# Ceiling temperature of poly(cyclopentene sulfone): what if the reaction enthalpy changes with temperature?

A film of poly(cyclopentene sulfone) is baked under a gas that contains cyclopentene and SO₂. An active chain end can grow by one repeat unit or lose one:

$$\mathrm{P}_n^{*}+\mathrm{C_5H_8}+\mathrm{SO_2}\rightleftharpoons \mathrm{P}_{n+1}^{*}$$

This guide derives the temperature at which the two tendencies balance, finds the step that treats the enthalpy and entropy as constants, and corrects that step.

## Premises and conventions

- All molar quantities refer to one mole of repeat units added, that is, one mole of olefin plus one mole of SO₂.
- The gases are ideal, with a standard pressure of 1 bar. Their activities $a_\mathrm{o}$ and $a_\mathrm{s}$ are partial pressures divided by 1 bar, and they are held fixed.
- Monomer dissolved in the film is in equilibrium with the gas. The repeat unit in the film has activity 1.
- Chains are long, so lengthening an active chain by one unit leaves the contribution of its end unchanged.
- $\Delta H<0$, and $\Delta S^\circ+R\ln(a_\mathrm{o}a_\mathrm{s})<0$.

## Step 1: the balance

**Predict:** the monomers stand on the left of the reaction. Does raising their activities make $\Delta G$ of growth larger or smaller?

Smaller. The reaction quotient is $1/(a_\mathrm{o}a_\mathrm{s})$, so

$$\Delta G=\Delta H-T\Delta S^\circ-RT\ln(a_\mathrm{o}a_\mathrm{s}).$$

Setting $\Delta G=0$ gives

$$T_\mathrm{c}=\frac{\Delta H(T_\mathrm{c})}{\Delta S^\circ(T_\mathrm{c})+R\ln(a_\mathrm{o}a_\mathrm{s})}.$$

The unknown stands on both sides. The assumption enters now: $\Delta H$ and $\Delta S^\circ$ are replaced by their values $\Delta H_\mathrm{r}$ and $\Delta S_\mathrm{r}^\circ$ at a reference temperature $T_\mathrm{r}$. With the abbreviation $\Sigma=\Delta S_\mathrm{r}^\circ+R\ln(a_\mathrm{o}a_\mathrm{s})$, the result is

$$T_0=\frac{\Delta H_\mathrm{r}}{\Sigma}.$$

In this approximation $\Delta G=\Sigma\,(T_0-T)$. Since $\Sigma<0$, $\Delta G$ is positive above $T_0$, and an active end has a net tendency to depolymerize.

## Step 2: numbers for the bake

The model takes these assumed parameters at $T_\mathrm{r}=$ 298.15 K:

- $\Delta H_\mathrm{r}=$ −135 kJ/mol
- $\Delta S_\mathrm{r}^\circ=$ −330 J/(mol K)

The bake conditions are a temperature of 375 K and partial pressures of 0.05 bar cyclopentene and 0.05 bar SO₂. Then $\Sigma=$ −380 J/(mol K) and $T_0=$ 355.4 K.

## Step 3: drop the assumption

Let $\Delta C_p$ be the heat capacity of one mole of repeat units in the polymer minus that of the two gaseous monomers. Take it as constant between $T_\mathrm{r}$ and the bake temperature, with no phase transition in that interval. Kirchhoff's relations at constant pressure give

$$\Delta H(T)=\Delta H_\mathrm{r}+\Delta C_p\,(T-T_\mathrm{r}),\qquad \Delta S^\circ(T)=\Delta S_\mathrm{r}^\circ+\Delta C_p\ln\frac{T}{T_\mathrm{r}}.$$

**Predict:** suppose $\Delta C_p>0$ and $T_0>T_\mathrm{r}$. The enthalpy of growth is then less negative at $T_0$ than at $T_\mathrm{r}$. Does the ceiling temperature fall?

The enthalpy alone would lower it. The entropy of growth, however, also becomes less negative, and that raises it. Both changes must go into $\Delta G$:

$$\Delta G(T)=\Sigma\,(T_0-T)+\Delta C_p\,\varphi(T),\qquad \varphi(T)=T-T_\mathrm{r}-T\ln\frac{T}{T_\mathrm{r}}.$$

## Step 4: the first correction

Write $T_\mathrm{c}=T_0+\delta$, where $\delta$ vanishes with $\Delta C_p$. To first order in $\Delta C_p$, $\varphi$ may be evaluated at $T_0$, because its change over $\delta$ is multiplied by another factor $\Delta C_p$. The condition $\Delta G=0$ becomes

$$-\Sigma\,\delta+\Delta C_p\,\varphi(T_0)=0,$$

and therefore

$$\boxed{\;\delta=\frac{\Delta C_p}{\Sigma}\left[T_0-T_\mathrm{r}-T_0\ln\frac{T_0}{T_\mathrm{r}}\right]\;}$$

**Predict:** which sign does $\delta$ have when $\Delta C_p>0$?

The derivative is $\varphi'(T)=-\ln(T/T_\mathrm{r})$. It is positive below $T_\mathrm{r}$ and negative above, so $\varphi$ has its maximum at $T_\mathrm{r}$, where $\varphi=0$. Everywhere else $\varphi<0$. Because $\Sigma<0$ as well, $\delta$ has the sign of $\Delta C_p$ whenever $T_0\neq T_\mathrm{r}$. For $T_0>T_\mathrm{r}$, the entropy wins over the enthalpy.

Expanding the bracket for a small gap $T_0-T_\mathrm{r}$ shows how far the two effects cancel:

$$\delta\approx\frac{\Delta C_p\,(T_0-T_\mathrm{r})^2}{2T_\mathrm{r}\,|\Sigma|}.$$

The terms linear in the gap have dropped out, and the leading term is quadratic.

## Step 5: how large is it during the bake?

Take an assumed $\Delta C_p=$ 40 J/(mol K).

**Predict:** the gap $T_0-T_\mathrm{r}$ is 57.3 K. Will the shift of the ceiling temperature be nearer to ten kelvin or to one?

| Contribution to the shift, first order in $\Delta C_p$ | Value (K) |
|---|---|
| Enthalpy, $\Delta C_p(T_0-T_\mathrm{r})/\Sigma$ | -6.03 |
| Entropy, $-\Delta C_pT_0\ln(T_0/T_\mathrm{r})/\Sigma$ | 6.58 |
| Sum, $\delta$ | 0.55 |

It is nearer to one. The quadratic estimate gives 0.58 K. Solving $\Delta G(T)=0$ numerically with the same $\Delta C_p$ gives a shift of 0.56 K and a ceiling temperature of 356.0 K.

The table also exposes a trap. Correcting the enthalpy while leaving the entropy at its reference value gives a shift of the wrong sign and of larger magnitude than the full first-order result.

The enthalpy and entropy contributions grow in opposite directions as $T_0$ moves away from $T_\mathrm{r}$, while their sum $\delta$ stays small and positive. The curves show the first-order shifts against $T_0$ for $\Delta C_p=$ 40 J/(mol K) and $\Sigma=$ −380 J/(mol K), both held fixed, so that $\Delta H_\mathrm{r}=\Sigma T_0$ varies along the axis. The vertical line marks the case in the table.

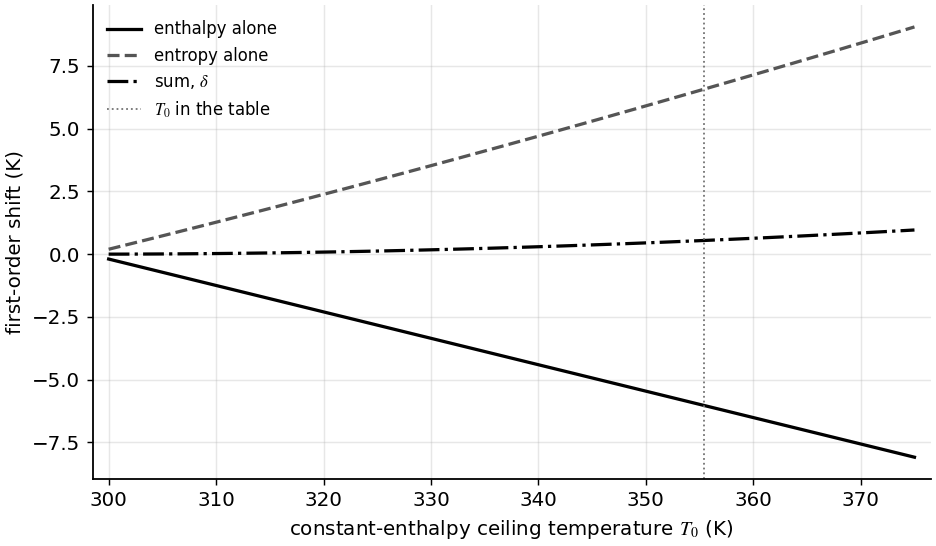

The first-order shift is proportional to $\Delta C_p$. In this model, a first-order shift of 1 K would require $\Delta C_p=$ 73.3 J/(mol K).

## Step 6: does the verdict on the bake change?

**Predict:** with $\Delta C_p>0$, is the drive to depolymerize at the bake temperature stronger or weaker than the constant-enthalpy formula says?

Weaker, since $\Delta C_p\,\varphi(T)$ is negative. At 375 K:

- without the correction, $\Delta G=$ 7.43 kJ/mol;
- the heat-capacity term adds −0.366 kJ/mol;
- with the correction, $\Delta G=$ 7.06 kJ/mol.

The sign stays positive. The bake lies above the corrected ceiling temperature, and an active chain end still has a net tendency to release cyclopentene and SO₂.

The slope confirms that this is the one crossing between $T_\mathrm{r}$ and the bake temperature. It is

$$\frac{d\Delta G}{dT}=-\Sigma-\Delta C_p\ln\frac{T}{T_\mathrm{r}},$$

and for $\Delta C_p>0$ it is smallest at the upper end of the interval. There it equals 371 J/(mol K), which is positive. Thus $\Delta G$ rises throughout the interval, from a negative value at $T_\mathrm{r}$ to a positive one at the bake temperature, and crosses zero once.